Channel hot-electron injection: integrating the efficiency over the drain field

Result

For a lateral field E(x) = Em exp(−x/l), the injection efficiency to leading order in qEmL/B is

    Ig/Id = (l/(4 Lr)) (qEmL/B)² exp(−B/(qEmL)).

This page derives it, starting from a wrong attempt that loses one factor qEmL/B.

1. Symbols and premises

x      distance from the field peak at the drain end, counted towards the source
E      magnitude of the lateral field; Em is its value at x = 0
l      decay length of the field
q      elementary charge, taken positive
B      barrier height between channel and oxide, as an energy
L      mean free path between collisions that cost energy
Lr     mean free path between collisions that redirect the electron without energy loss
Id     drain current
Ig     current of electrons that pass over the barrier, before collection losses in the oxide
η      the efficiency Ig/Id

Two premises fix the model. First, Id is the same at every x, so an electron is redirected in the slice dx with probability dx/Lr. Second, a redirected electron passes the barrier with the lucky-electron probability, taken at the local field:

    P(E) = (1/4) (qEL/B) exp(−B/(qEL)).

The parts of P have a direct meaning. An electron that starts from rest and flies a distance d without losing energy gains qEd. Flight distances are distributed as exp(−d/L)/L, so the chance of reaching at least the energy B is exp(−B/(qEL)). Beyond that threshold, the excess energy s has the mean qEL. After isotropic redirection in a parabolic band, the fraction of directions with enough energy normal to the interface is

    (1/2) [1 − √(B/(B + s))] ≈ s/(4B)    for s much smaller than B.

Averaging s gives the prefactor qEL/(4B). From here on P is taken as it stands, and "full integral" means the integral of this P with no further approximation.

Adding up the slices gives the starting point of both derivations below:

    η = (1/Lr) ∫ P(E(x)) dx,    x from 0 to ∞.    (A)

It is convenient to write u = B/(qEL), and u₀ = B/(qEmL) for its value at the peak. Then P = exp(−u)/(4u).

2. The cell

The cell is a model EPROM transistor with a channel length of 1000 nm and a gate oxide of 25 nm.

The oxide thickness enters through l. Let ψ(x) be the deviation of the channel potential from a constant value far from the drain. Take ψ as uniform over a layer of depth xj, with the gate potential fixed, no space charge added by ψ and no added flux through the bottom of the layer. With permittivities εs of the semiconductor and εox of the oxide, Gauss's law for a slice of the layer reads

    εs xj ψ″ = εox ψ/tox.

The solution that decays towards the source is ψ ∝ exp(−x/l), with l² = (εs/εox) tox xj. The field |ψ′| decays with the same length.

Assumed parameters of the model:

    εs/εox = 3
    xj = 300 nm
    Em = 4 × 10⁵ V/cm
    L  = 9 nm
    B  = 3 eV
    Lr = 60 nm
    Id = 0.5 mA

They give l = 150 nm, qEmL = 0.360 eV and u₀ = 8.33. All numbers below belong to this model.

3. WRONG ATTEMPT: the answer of this section is false

Injection is strongest where the field peaks. There the probability is

    P(Em) = (1/4) (qEmL/B) exp(−B/(qEmL)) = 7.21 × 10⁻⁶.

The high-field region has the length l, so the integral in (A) is the peak value times this length:

    ∫ P(E(x)) dx = l P(Em).    (W)

Dividing by Lr gives

    η = (l/(4 Lr)) (qEmL/B) exp(−B/(qEmL)).    WRONG

For the cell this would mean η = 1.80 × 10⁻⁵ and an injected current of 9.01 nA.

4. The symptom

The wrong answer is dimensionless and contains the expected exponential, so neither a check of units nor a look at the exponent exposes it. A small increase of the peak field does.

Replace Em by Em exp(δ/l), with a small length δ. The new field is Em exp((δ − x)/l). For x > δ this is the old profile, moved towards the source by δ, and it injects what the whole old profile injected. What is new is the slice between 0 and δ. To first order in δ it adds P(Em) δ/Lr to the efficiency. Since ln Em has grown by δ/l, equation (A) requires

    dη/d(ln Em) = (l/Lr) P(Em).    (S)

The wrong answer claims η = (l/Lr) P(Em). Because P = exp(−u)/(4u) and d/d(ln Em) = −u₀ d/du₀, its derivative is

    dη/d(ln Em) = (1 + u₀) (l/Lr) P(Em).

The added slice would have to inject 1 + u₀ = 9.33 times as many electrons as its own probability allows. The answer contradicts the integral from which it was drawn.

5. The faulty line

The fault is line (W). It treats P as if it kept its peak value over the length l. But l is the length over which the field falls by a factor e, and P depends exponentially on 1/E.

At x = l the field is Em/e, and

    P(Em/e)/P(Em) = exp(−1 − u₀(e − 1)) = 2.2 × 10⁻⁷.

The far end of the supposed injection zone therefore contributes almost nothing.

To find the proper length, look at the exponential factor exp(−u₀ exp(x/l)). It has dropped by a factor e from its peak value when u₀ exp(x/l) = u₀ + 1, that is, at

    x = l ln(1 + 1/u₀) = 17.0 nm.

At this point the field still has 89.3 per cent of its peak value. For large u₀ the distance tends to l/u₀ = l qEmL/B. The injection zone is narrower than the field region by the factor qEmL/B, and this is the factor missing from (W).

The injection probability dies out close to the drain end, while the field reaches much further towards the source. Both are plotted against x relative to their peak values, for the cell with l = 150 nm and u₀ = 8.33. The vertical lines mark the large-u₀ width l/u₀ of the injection zone and the length l used in (W).

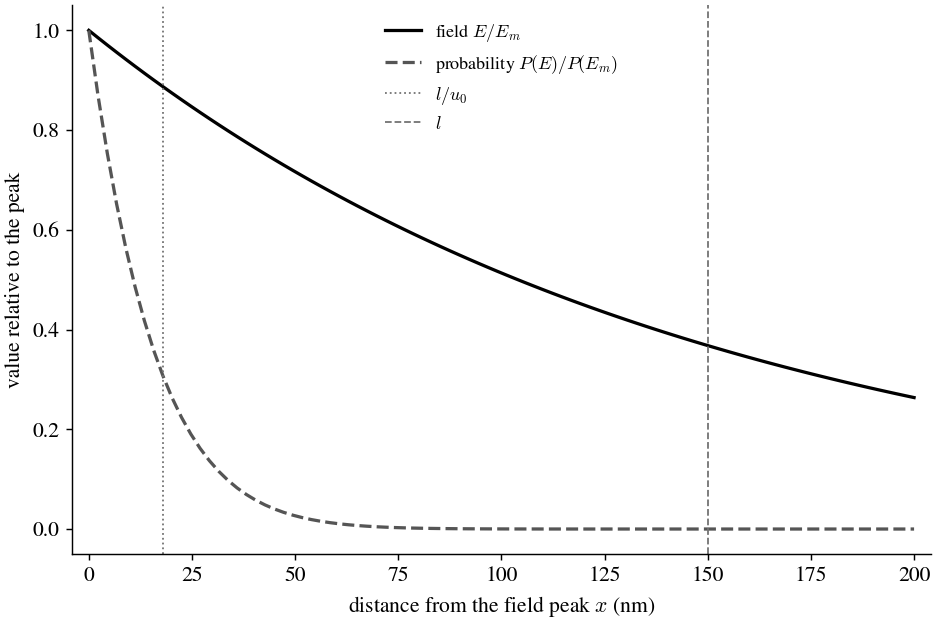

6. The mended derivation

Step 1: change the variable. With the exponential field, u = u₀ exp(x/l), so dx = l du/u. The peak x = 0 becomes u = u₀, and x → ∞ becomes u → ∞. Equation (A) turns into

    η = (l/(4 Lr)) J,    J = ∫ exp(−u)/u² du,    u from u₀ to ∞.    (B)

One power of 1/u comes from the prefactor of P, the other from dx. No approximation has been made in this step.

Step 2: integrate by parts.

    J = exp(−u₀)/u₀² − 2 ∫ exp(−u)/u³ du,    u from u₀ to ∞.

Step 3: bound the remainder. The last integral is positive. Since 1/u ≤ 1/u₀ over the whole range, it is also smaller than J/u₀. Hence

    J < exp(−u₀)/u₀² < (1 + 2/u₀) J.    (C)

As u₀ grows, the ratio of the middle term to J tends to 1. The middle term is thus the leading order of J for large u₀, that is, for qEmL much smaller than B.

Step 4: insert it into (B) and restore u₀ = B/(qEmL):

    η = (l/(4 Lr)) (qEmL/B)² exp(−B/(qEmL)).    RIGHT, to leading order

The same result can be read as a product of three factors:

    η = (1/Lr) × P(Em) × (l qEmL/B),

which are the redirection rate per length, the peak probability and the width of the injection zone.

Test against the symptom. The derivative of the mended answer is

    dη/d(ln Em) = (1 + 2/u₀) (l/Lr) P(Em).

It agrees with (S) to leading order, since 2/u₀ tends to zero for large u₀. The full integral (B) satisfies (S) without any correction.

Finite channel. The channel ends at x = 1000 nm, whereas (A) runs to infinity. Let u₁ be the value of u at the source end. Substituting u = v + u₁ − u₀ in the tail beyond u₁ shows that the tail is smaller than exp(−(u₁ − u₀)) J. Here u₁ − u₀ = 6540, so the upper limit may be left at infinity.

7. Size of the error in this cell

Three values can be compared: the wrong answer, the mended leading-order answer, and the full integral evaluated numerically over the channel.

    wrong answer:    η = 1.80 × 10⁻⁵,  Ig = 9.01 nA
    leading order:   η = 2.16 × 10⁻⁶,  Ig = 1.08 nA
    full integral:   η = 1.77 × 10⁻⁶,  Ig = 0.887 nA

The slip multiplies the leading-order efficiency by u₀ = B/(qEmL) = 8.33. Compared with the full integral, the wrong answer is too large by a factor of 10.2.

The leading-order answer exceeds the full integral by 22.0 per cent. This lies within the limit of 2/u₀, or 24 per cent, set by (C).

The widths show where the error comes from. Line (W) uses an injection zone of 150 nm. The leading-order width l/u₀ is 18 nm, and the full integral divided by P(Em) gives 14.8 nm.

The slip also distorts a field that is inferred from an efficiency. Suppose that η equals the value from the full integral and that l, L, B and Lr are known. Solving the wrong formula for Em then returns 79.9 per cent of the field that was put in. The leading-order formula returns 98.1 per cent. The wrong formula has a prefactor that is too large, so it needs a lower field to reach the same efficiency.

8. Rule to keep

When a rate depends on the field through exp(−B/(qEL)), multiply its peak value by the width of the rate, not by the width of the field. For an exponential field profile and large B/(qEmL), the first is the second times qEmL/B.